\section*{Phonon reflection at a coarse-grained substrate boundary}

\subsection*{Model and result}

A harmonic chain of atomic planes with spacing $a$ occupies $z\le 0$, and a row of linear finite elements of length $h\ge a$ occupies $z\ge 0$. Node $n$ lies at $z=na$ for $n\le 0$ and at $z=nh$ for $n\ge 0$, so node $0$ belongs to both regions. The two regions are semi-infinite and undamped. They have the same density $\rho$ and longitudinal modulus $C$, and hence the same long-wave sound speed $c=\sqrt{C/\rho}$.

Masses, stiffnesses and powers are taken per unit area. A segment of length $s$, with $s=a$ or $s=h$, couples its two end nodes by a spring of stiffness $C/s$ and assigns half of its mass $\rho s$ to each of them (lumped mass). The node masses are therefore $\rho a$ for $n<0$, $\rho h$ for $n>0$ and $\rho(a+h)/2$ for $n=0$. The displacement of node $n$ along $z$ is the real part of $u_n e^{-i\omega t}$, with $\omega>0$. Define
\begin{equation}
\omega_s=\frac{2c}{s},\qquad x_s=\frac{\omega}{\omega_s},\qquad
g_s=\begin{cases}\sqrt{1-x_s^2}, & x_s\le 1,\\[2pt] -i\sqrt{x_s^2-1}, & x_s>1.\end{cases}
\label{eq:def}
\end{equation}

\textbf{Result.} Let a wave with $0<\omega<\omega_a$ arrive from the atomistic side, and let the field in the elements be bounded and contain no incoming wave. The ratio of reflected to incident displacement amplitude, both referred to node $0$, is
\begin{equation}
r=\frac{g_a-g_h}{g_a+g_h}.
\label{eq:r}
\end{equation}
For $h>a$ the reflection is total, $|r|=1$, from the element cutoff $\omega_h=2c/h$ up to the atomistic band edge $\omega_a=2c/a$.

Problems 1 to 3 prove these statements, Problems 4 and 5 derive their consequences for long waves and for a thermal flux, and Problem 6 applies them to a model of Si(001).

\subsection*{Problem 1. Waves on a uniform chain}

Show that on a uniform chain of spacing $s$ the outgoing or bounded solution for $n\ge 0$ is $u_n\propto\lambda_s^{\,n}$ with $\lambda_s=(g_s+ix_s)^2$. Find the dispersion relation and the group velocity.

\textbf{Solution.} The equation of motion of an interior node is
\begin{equation}
-\rho s\,\omega^2u_n=\frac{C}{s}\,(u_{n+1}-2u_n+u_{n-1}).
\label{eq:bulk}
\end{equation}
Inserting $u_n=\lambda^n$ gives $\lambda+\lambda^{-1}=2-4x_s^2$. On both branches of Eq.~\eqref{eq:def} one has $g_s^2+x_s^2=1$, so $g_s+ix_s$ and $g_s-ix_s$ are reciprocal. Their squares are
\begin{equation}
\lambda_s^{\pm1}=(g_s\pm ix_s)^2=1-2x_s^2\pm 2ix_sg_s .
\label{eq:lambda}
\end{equation}
These add up to $2-4x_s^2$ and are thus the two roots.

For $x_s<1$ write $x_s=\sin(qs/2)$ with $0<qs<\pi$. Then $g_s=\cos(qs/2)$ and $\lambda_s=e^{iqs}$, and
\begin{equation}
\omega=\omega_s\sin\frac{qs}{2},\qquad v_s=\frac{d\omega}{dq}=c\,g_s .
\label{eq:disp}
\end{equation}
The group velocity $v_s$ is positive, so $\lambda_s^{\,n}$ travels towards $+z$ and $\lambda_s^{-n}$ towards $-z$.

For $x_s>1$ the lower branch of Eq.~\eqref{eq:def} gives
\begin{equation}
\lambda_s=-\Bigl(x_s-\sqrt{x_s^2-1}\Bigr)^2=-\exp(-2\,\mathrm{arcosh}\,x_s).
\label{eq:evan}
\end{equation}
This number lies between $-1$ and $0$: the displacement alternates in sign and decays with increasing $n$. The other root gives a growing field, which fixes the sign of $g_s$ in Eq.~\eqref{eq:def}. At $x_s=1$ the roots coincide at $-1$, and the second solution $n(-1)^n$ is excluded because it is unbounded.

\subsection*{Problem 2. Matching at the shared node}

Prove Eq.~\eqref{eq:r} and find the transmitted amplitude $\tau$.

\textbf{Solution.} By Problem 1, the field
\begin{equation}
u_n=\lambda_a^{\,n}+r\,\lambda_a^{-n}\quad(n\le0),\qquad
u_n=\tau\,\lambda_h^{\,n}\quad(n\ge0)
\label{eq:field}
\end{equation}
describes an incident wave of unit amplitude and satisfies Eq.~\eqref{eq:bulk} at every node $n\ne0$, provided that both expressions give the same $u_0$. This requires $\tau=1+r$. The equation of motion of node $0$, with each half of its mass grouped with the segment that supplies it, is
\begin{equation}
\Bigl[\frac{C}{a}(u_{-1}-u_0)+\frac{\rho a\omega^2}{2}u_0\Bigr]
+\Bigl[\frac{C}{h}(u_{1}-u_0)+\frac{\rho h\omega^2}{2}u_0\Bigr]=0 .
\label{eq:node}
\end{equation}
Since $C=\rho c^2$, one has $2Cx_s^2/s=\rho s\omega^2/2$ and $2Cx_s/s=\rho c\omega$. Equation~\eqref{eq:lambda} then yields
\begin{equation}
\frac{C}{s}\bigl(\lambda_s^{\pm1}-1\bigr)+\frac{\rho s\omega^2}{2}=\pm\,i\rho c\omega\,g_s .
\label{eq:imp}
\end{equation}
With $u_{-1}=\lambda_a^{-1}+r\lambda_a$, the first bracket of Eq.~\eqref{eq:node} equals $-i\rho c\omega g_a(1-r)$. With $u_1=\tau\lambda_h$, the second equals $i\rho c\omega g_h\tau$. Hence $g_a(1-r)=g_h(1+r)$, and
\begin{equation}
r=\frac{g_a-g_h}{g_a+g_h},\qquad \tau=\frac{2g_a}{g_a+g_h}.
\label{eq:rt}
\end{equation}
The denominator does not vanish, because $g_a>0$ and $\mathrm{Re}\,g_h\ge0$. For $h=a$ the result is $r=0$ and $\tau=1$.

\subsection*{Problem 3. Energy balance and total reflection}

Find the reflected and transmitted fractions $\mathcal R$ and $\mathcal T$ of the incident power. For $h>a$, show that $|r|=1$ when $\omega_h\le\omega<\omega_a$, and find the phase of $r$ and the penetration depth.

\textbf{Solution.} The spring between nodes $n$ and $n+1$ exerts the force $(C/s)(u_n-u_{n+1})$ on node $n+1$, whose velocity is $-i\omega u_{n+1}$. The time-averaged power passed towards $+z$ is therefore
\begin{equation}
P=\frac{C\omega}{2s}\,\mathrm{Im}\,(u_n^*u_{n+1}).
\label{eq:power}
\end{equation}
On the atomistic side the two cross terms between the incident and reflected waves are complex conjugates of each other and drop out of the imaginary part. Equation~\eqref{eq:lambda} gives $\mathrm{Im}\,\lambda_s=2x_s\,\mathrm{Re}\,g_s$, so the powers in the chain and in the first element are
\begin{equation}
P_a=\tfrac12\rho c\omega^2g_a\bigl(1-|r|^2\bigr),\qquad
P_h=\tfrac12\rho c\omega^2|\tau|^2\,\mathrm{Re}\,g_h .
\label{eq:powers}
\end{equation}
The incident power is $\tfrac12\rho c\omega^2g_a$. Below the cutoff $g_h$ is real, and
\begin{equation}
\mathcal R=\Bigl(\frac{g_a-g_h}{g_a+g_h}\Bigr)^2,\qquad
\mathcal T=\frac{4g_ag_h}{(g_a+g_h)^2},\qquad \mathcal R+\mathcal T=1 .
\label{eq:RT}
\end{equation}

For $\omega_h\le\omega<\omega_a$, $g_a$ is still real and positive, while $g_h=-i\kappa$ with $\kappa=\sqrt{x_h^2-1}$. The numerator and denominator of $r$ are then complex conjugates:
\begin{equation}
r=\frac{g_a+i\kappa}{g_a-i\kappa}=e^{i\varphi},\qquad
\varphi=2\arctan\frac{\kappa}{g_a}.
\label{eq:phase}
\end{equation}
Thus $\mathcal R=1$, and Eq.~\eqref{eq:powers} gives $\mathcal T=0$, which completes the proof of the result. As $\omega$ rises, $\kappa$ grows from zero and $g_a$ falls to zero, so $\varphi$ increases from $0$ at $\omega_h$ towards $\pi$ at $\omega_a$. Above the cutoff, Eq.~\eqref{eq:evan} shows that the nodal amplitude in the elements decays as $e^{-z/\ell}$, with the penetration depth
\begin{equation}
\ell=\frac{h}{2\,\mathrm{arcosh}\,x_h}.
\label{eq:depth}
\end{equation}

\subsection*{Problem 4. Long waves and a reflection tolerance}

For $h>a$, find the leading term of $r$ at low frequency. Find also the highest frequency $\omega_*$ up to which $r$ does not exceed a prescribed value $r_*$, where $0<r_*<1$.

\textbf{Solution.} Multiplying the numerator and denominator of Eq.~\eqref{eq:r} by $g_a+g_h$, and using $g_s=1+O(\omega^2)$, gives
\begin{equation}
r=\frac{(h^2-a^2)\,\omega^2}{4c^2(g_a+g_h)^2}
=\frac{(h^2-a^2)\,\omega^2}{16c^2}+O(\omega^4).
\label{eq:long}
\end{equation}
The reflected fraction $\mathcal R$ therefore starts as $\omega^4$.

Below the cutoff put $b=g_h/g_a$, so that $r=(1-b)/(1+b)$ and
\begin{equation}
b^2=\frac{4c^2-\omega^2h^2}{4c^2-\omega^2a^2}
=1-\Bigl(\frac{h^2}{a^2}-1\Bigr)\frac{x_a^2}{1-x_a^2}.
\label{eq:b}
\end{equation}
The ratio $b$ falls monotonically from $1$ at zero frequency to $0$ at $\omega_h$, so $r$ rises monotonically from $0$ to $1$. Solving Eq.~\eqref{eq:b} for the frequency gives $\omega^2=4c^2(1-b^2)/(h^2-b^2a^2)$. Setting $b=(1-r_*)/(1+r_*)$ leads to
\begin{equation}
\omega_*=4c\,\sqrt{\frac{r_*}{(1+r_*)^2h^2-(1-r_*)^2a^2}} .
\label{eq:tol}
\end{equation}

\subsection*{Problem 5. Transmission of a thermal flux}

Let every incident mode of a chain of unit cross-section carry the same mean energy $\varepsilon$, as in classical equipartition, with uncorrelated phases. Show that for $h>a$ the transmitted fraction $\overline{\mathcal T}$ of the total incident power is less than $a/h$.

\textbf{Solution.} An interval $dq$ contains $dq/2\pi$ modes per unit length, and their energy moves with the group velocity $v_a$. By Eq.~\eqref{eq:disp} they deliver the power $\varepsilon v_a\,dq/2\pi=\varepsilon\,d\omega/2\pi$. The incident power is thus distributed uniformly over $0<\omega<\omega_a$. With uncorrelated phases the powers of the modes add, and $\mathcal T$ vanishes above $\omega_h$, so
\begin{equation}
\overline{\mathcal T}=\frac{1}{\omega_a}\int_0^{\omega_h}\mathcal T\,d\omega
=\int_0^{a/h}\frac{4g_ag_h}{(g_a+g_h)^2}\,dx_a ,
\label{eq:mean}
\end{equation}
where $g_h=\sqrt{1-(h/a)^2x_a^2}$. By Problem 4, $r>0$ inside the range of integration, so the integrand $1-r^2$ is less than $1$ and $\overline{\mathcal T}<a/h$. The fraction is a function of $h/a$ and is independent of $\varepsilon$ and $c$.

\subsection*{Problem 6. Longitudinal phonons below a Si(001) growth surface}

Longitudinal phonons travel along $[001]$ from a growth surface into the substrate and meet elements of length $h=2a$. Represent each (001) atomic plane by one node of the nearest-neighbour chain, and treat a single encounter with the boundary, so that the atomistic region counts as semi-infinite. Use the diamond structure with $C_{11}=165.64$ GPa (compiled value, Oses 2018), a given atomic mass $m=28.085$ amu and an assumed cubic cell edge $L=0.54$ nm. The resulting numbers are those of this model. Find the range of total reflection, the reflection at several frequencies, the range in which $\mathcal R\le 0.01$, and the reflected share of the thermal flux of Problem 5.

\textbf{Solution.} The cubic cell of the diamond structure contains eight atoms in four equally spaced (001) planes. Hence $a=L/4=0.135$ nm, $h=0.270$ nm and $\rho=8m/L^3=2.37$ g/cm$^3$. A longitudinal plane wave along $[001]$ has no lateral strain, so $C=C_{11}$ and $c=8.36$ km/s. In terms of $f=\omega/2\pi$, the cutoff and the band edge are
\begin{equation}
f_h=\frac{c}{\pi h}=9.86\ \mathrm{THz},\qquad
f_a=\frac{c}{\pi a}=19.7\ \mathrm{THz}.
\label{eq:edges}
\end{equation}
Reflection is total between these frequencies, that is, over the upper half of the band. At the cutoff $\sin(qa/2)=1/2$, so $qa=\pi/3$. Every wave of the chain with a wavelength of $6a=0.810$ nm or less is therefore totally reflected.

With $x=f/f_a$, Eqs.~\eqref{eq:r} and \eqref{eq:phase} become
\begin{equation}
r=\begin{cases}
\dfrac{\sqrt{1-x^2}-\sqrt{1-4x^2}}{\sqrt{1-x^2}+\sqrt{1-4x^2}}, & 0<x\le\frac12,\\[12pt]
\exp\Bigl(2i\arctan\sqrt{\dfrac{4x^2-1}{1-x^2}}\,\Bigr), & \frac12<x<1,
\end{cases}
\label{eq:rsi}
\end{equation}
and Eq.~\eqref{eq:long} reduces to $r=3x^2/4+O(x^4)$. Equations~\eqref{eq:rsi}, \eqref{eq:RT} and \eqref{eq:depth} give the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$f$ (THz) & $|r|$ & $\arg r$ (rad) & $\mathcal T$ & $\ell$ (nm)\\
\hline
3 & 0.0184 & 0 & 0.9997 & propagating\\
6 & 0.0912 & 0 & 0.9917 & propagating\\
9 & 0.3713 & 0 & 0.8621 & propagating\\
12 & 1 & 1.44 & 0 & 0.208\\
16 & 1 & 2.28 & 0 & 0.127\\
\hline
\end{tabular}
\end{center}

The tolerance $\mathcal R\le 0.01$ corresponds to $r_*=0.10$. By Eq.~\eqref{eq:tol} it is met up to $f_*=\omega_*/2\pi=6.21$ THz, which is 0.630 times the cutoff frequency.

The frequency $f$ runs in the figure across the band of the chain, up to $f_a=19.7$ THz, with $h=2a$ held fixed; the curves are $|r|$, the reflected fraction $\mathcal R=|r|^2$, the phase of $r$ in units of $\pi$ and the long-wave term $3x^2/4$. The amplitude follows the long-wave term at low frequency and then rises steeply above it, so that $\mathcal R$ climbs from 0.01 at $f_*=6.21$ THz to $1$ at the cutoff $f_h=9.86$ THz. Above the cutoff the reflection stays total, while the phase grows from $0$ towards $\pi$ at the band edge.

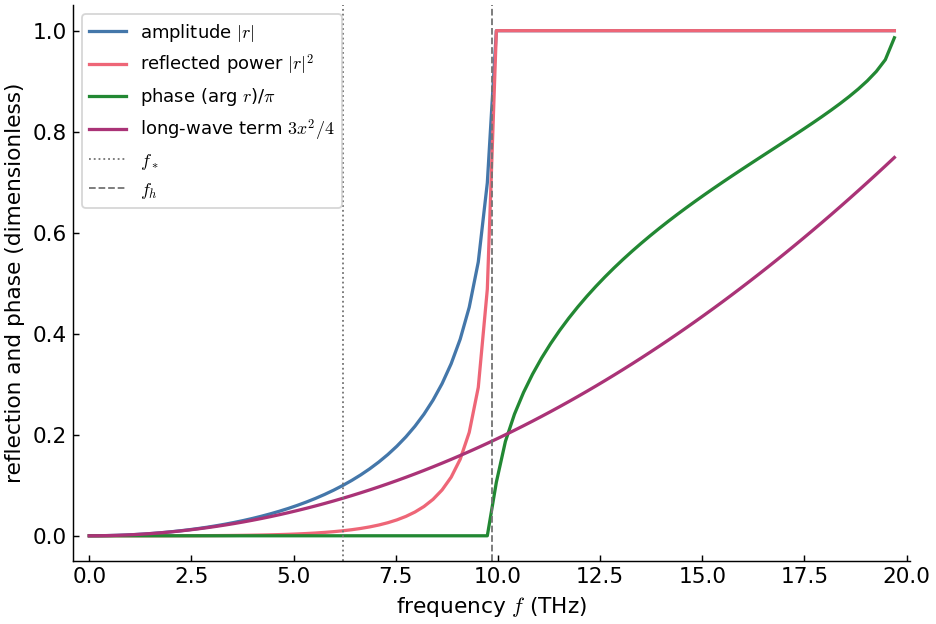

Numerical integration of Eq.~\eqref{eq:mean} with $h=2a$ gives $\overline{\mathcal T}=0.480$. Half of the incident thermal power lies above the cutoff and is totally reflected, and a further 2.0 percent of the incident power is reflected below it. In this model the boundary thus returns 52.0 percent of the normally incident longitudinal thermal power towards the growth surface.